# Critical width of a leaky hot strip on a laterally conducting die

## Statement

A thin upper tier conducts heat sideways and loses heat through a polymer bond to an isothermal lower tier. A straight strip of **half-width** $a$ has a power density that rises with temperature. Let

- $D=kt$ be the sheet conductance, with $k$ the thermal conductivity and $t$ the thickness of the upper tier (unit W/K),
- $h$ be the heat lost to the lower tier per area and kelvin,
- $g$ be the rise of the strip's power density per kelvin.

For $g>h>0$ the strip is linearly stable if and only if

$$
a<a_c=\sqrt{\frac{kt}{g-h}}\;\arctan\sqrt{\frac{h}{g-h}} .
$$

The critical full width is $2a_c$. For $0<g\le h$ the strip is stable at every width.

## Premises and conventions

1. The upper tier fills $-\infty<x<\infty$, $0<y<\ell$. Its edges $y=0,\ell$ and its top face are insulated. Its temperature is uniform through the thickness, and $k$ and the volumetric heat capacity $C$ are constant. The heat capacity per area is $c=Ct$.
2. The lower tier has a fixed temperature. $u(x,y,\tau)$ is the temperature of the upper tier above it, and $\tau$ is time.
3. The bond, of thickness $d_b$ and conductivity $k_b$, conducts perpendicular to its plane and stores no heat. The flux through it is $k_bu/d_b$, so $h=k_b/d_b$.
4. At fixed supply voltage the strip $|x|<a$ dissipates $p_0+gu$ per area, with constants $p_0>0$ and $g>0$. Nothing is dissipated outside it.
5. Temperature and lateral heat flux are continuous at $x=\pm a$. Differences between two temperature histories are square-integrable, and they and their gradients vanish as $|x|\to\infty$.

*Linearly stable* means that the difference $\theta$ between any two temperature histories tends to zero in the norm $\lVert\theta\rVert=\left(\int\theta^2\,dx\,dy\right)^{1/2}$.

## Proof

### Step 1: equation for a disturbance

Let $\chi(x)=1$ for $|x|<a$ and $\chi(x)=0$ otherwise. The heat balance per area of the upper tier is

$$
c\,\partial_\tau u=D\nabla^2u-hu+\chi\,(p_0+gu).
$$

Subtracting the balances of two histories removes $p_0$:

$$
c\,\partial_\tau\theta=D\nabla^2\theta+(g\chi-h)\,\theta. \tag{1}
$$

### Step 2: a positive mode

Define $Z=a\sqrt{g/D}$ and let $z$ solve

$$
\frac{z}{\cos z}=Z,\qquad 0<z<\frac{\pi}{2}. \tag{2}
$$

The left side has derivative $(\cos z+z\sin z)/\cos^2z>0$ and runs from $0$ to $\infty$. Hence there is one root, and it increases with $a$.

Set $q=z/a$ and $\kappa=q\tan z$, and take

$$
\varphi(x)=
\begin{cases}
\cos qx, & |x|\le a,\\
\cos z\;e^{-\kappa(|x|-a)}, & |x|>a.
\end{cases}
$$

This function is positive and continuous. At $x=a$ its slope is $-q\sin z$ from inside and $-\kappa\cos z=-q\sin z$ from outside, so the flux is continuous too. The same holds at $x=-a$ by symmetry.

From (2), $q=Z\cos z/a=\sqrt{g/D}\,\cos z$, and therefore

$$
Dq^2=g\cos^2z,\qquad D\kappa^2=g\sin^2z .
$$

Inside the strip, the right side of (1) applied to $\varphi$ gives $(-g\cos^2z+g-h)\varphi$. Outside it gives $(g\sin^2z-h)\varphi$. The two factors agree, so

$$
D\varphi''+(g\chi-h)\varphi=\lambda\varphi,\qquad \lambda=g\sin^2z-h. \tag{3}
$$

Thus $\theta=\varphi(x)\,e^{\lambda\tau/c}$ solves (1). It is independent of $y$ and satisfies the insulated-edge conditions.

### Step 3: no disturbance outgrows this mode

Multiply (1) by $\theta$ and integrate by parts. The boundary terms vanish by premises 1 and 5:

$$
\frac c2\frac{d}{d\tau}\lVert\theta\rVert^2
=\int\left[-D|\nabla\theta|^2+(g\chi-h)\theta^2\right]dx\,dy. \tag{4}
$$

Since $\varphi>0$, write $\theta=\varphi v$. Expanding the gradient gives

$$
|\nabla\theta|^2=\varphi^2|\nabla v|^2+\partial_x\!\left(\frac{\varphi'}{\varphi}\theta^2\right)-\frac{\varphi''}{\varphi}\theta^2 .
$$

The middle term integrates to zero, because $\varphi'/\varphi$ is continuous and bounded and $\theta$ vanishes at infinity. By (3), $D\varphi''/\varphi=\lambda+h-g\chi$. Inserting this in (4) cancels $g\chi-h$ and leaves

$$
\frac c2\frac{d}{d\tau}\lVert\theta\rVert^2
=\lambda\lVert\theta\rVert^2-D\int\varphi^2|\nabla v|^2\,dx\,dy
\le\lambda\lVert\theta\rVert^2. \tag{5}
$$

Integration in time yields $\lVert\theta(\tau)\rVert\le e^{\lambda\tau/c}\lVert\theta(0)\rVert$. This bound includes disturbances that vary along the strip.

If $\lambda<0$, every disturbance decays. If $\lambda=0$, the mode $\varphi$ persists, and if $\lambda>0$, it grows. Stability is therefore equivalent to $\lambda<0$.

### Step 4: the critical half-width

For $g\le h$, $\sin^2z<1$ gives $\lambda<g-h\le0$ at every width.

For $g>h$, define

$$
\alpha=\arcsin\sqrt{\frac hg}=\arctan\sqrt{\frac h{g-h}} .
$$

The two forms agree because $\sin^2\alpha=h/g$ implies $\cos^2\alpha=(g-h)/g$. By (3), $\lambda<0$ is equivalent to $z<\alpha$. Since $z/\cos z$ is increasing, this is equivalent to

$$
a\sqrt{\frac gD}<\frac{\alpha}{\cos\alpha}=\alpha\sqrt{\frac{g}{g-h}} .
$$

Multiplication by $\sqrt{D/g}$ gives $a<\alpha\sqrt{D/(g-h)}=a_c$, which is the stated criterion. $\blacksquare$

## Consequences

**Steady temperature.** Let $g>h$, $a<a_c$ and $q_0=\sqrt{(g-h)/D}$, so that $q_0a_c=\alpha$. The steady heat balance has the solution

$$
u(x)=\frac{p_0}{g-h}\left[\frac{\sin\alpha\,\cos q_0x}{\sin(\alpha-q_0a)}-1\right],\qquad |x|\le a,
$$

continued outside by $u(a)\,e^{-\kappa_0(|x|-a)}$ with $\kappa_0=\sqrt{h/D}$. Substitution confirms the balance in each region. At the edge,

$$
u(a)=\frac{p_0}{g-h}\,\frac{\cos\alpha\,\sin q_0a}{\sin(\alpha-q_0a)}>0,
$$

and the flux is continuous because $q_0\sin\alpha=\kappa_0\cos\alpha$. As $a$ approaches $a_c$ from below, the denominator tends to zero and the steady temperature diverges.

**No physical steady state beyond the limit.** Multiply the steady balance by $\varphi$ and integrate over $x$. Two integrations by parts and (3) give

$$
\lambda\int_{-\infty}^{\infty}u\varphi\,dx=-p_0\int_{-a}^{a}\varphi\,dx<0 .
$$

For $a\ge a_c$, $\lambda\ge0$, so no steady solution that vanishes at infinity can have $u\ge0$ everywhere.

**Design trends.** At fixed $g$ and $h$, $a_c\propto\sqrt{kt}$: thinning the tier to one quarter halves the critical width. In $a_c=\sqrt{D/(g-h)}\,\arcsin\sqrt{h/g}$ both factors increase with $h$ and decrease with $g$. A thicker bond, which lowers $h$, therefore lowers $a_c$ at fixed $g$.

**Strong feedback.** For $g/h\to\infty$ at fixed $D$ and $h$, $\arctan s/s\to1$ with $s=\sqrt{h/(g-h)}$, and hence $g\,a_c\to\sqrt{Dh}$. The strip's total power slope per length, $2ga_c$, then equals $2\sqrt{Dh}$, the heat conducted into the two outer regions per length and kelvin.

## Numerical illustration

Consider a model upper tier of thickness 10 µm on a polymer bond of thickness 20 µm. The assumed conductivities are $k=$ 120 W/(m K) for the tier and $k_b=$ 0.2 W/(m K) for the bond. The assumed power slope is $g=$ 2.5 W/(cm² K), and the assumed volumetric heat capacity of the tier is $C=$ 1.6 J/(cm³ K).

The bond gives

$$h=\frac{k_b}{d_b},$$

which is 1 W/(cm² K), smaller than $g$. The sheet conductance $D=kt$ is 1.20 mW/K. The two factors of the criterion are

- $\sqrt{D/(g-h)}=$ 283 µm,
- $\arctan\sqrt{h/(g-h)}=$ 0.685.

Their product is $a_c=$ 194 µm, a critical full width of 387 µm.

The critical half-width $a_c$ falls steadily as the power slope $g$ rises. The plot shows this for bonds of thickness 20 µm, 40 µm and 80 µm, with $t=$ 10 µm, $k=$ 120 W/(m K) and $k_b=$ 0.2 W/(m K) held fixed. At every $g$ shown a thicker bond gives a smaller $a_c$, and the curve for the thinnest bond climbs steeply as $g$ comes down towards its $h=$ 1 W/(cm² K).

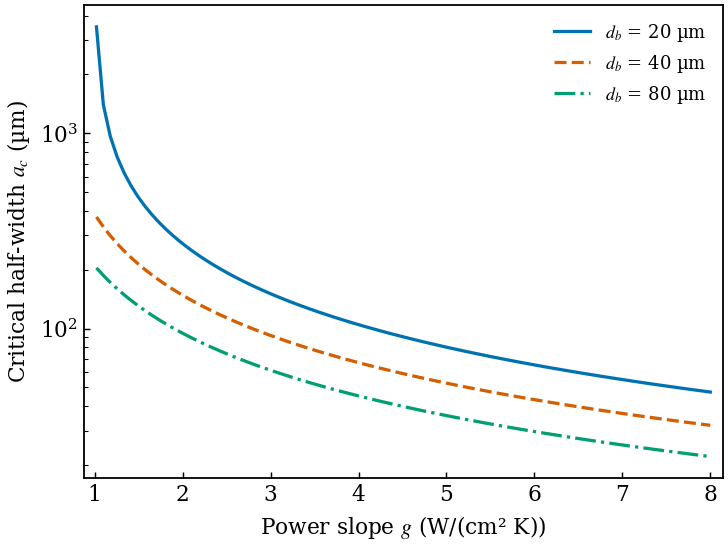

Two strips, one on each side of the limit, follow from (2) and (3). Their rates are $\lambda/c$ with $c=Ct$:

| Half-width (µm) | $Z$ | $z$ | $\lambda/h$ | Rate $\lambda/c$ (1/s) | Behaviour |
|---:|---:|---:|---:|---:|---|
| 150 | 0.685 | 0.575 | −0.261 | −163 | every disturbance decays |
| 250 | 1.14 | 0.797 | 0.280 | 175 | the mode $\varphi$ grows |

In this model the disturbance of the narrower strip shrinks by at least a factor $e$ in 6.12 ms, while the mode of the wider strip grows by a factor $e$ in 5.72 ms.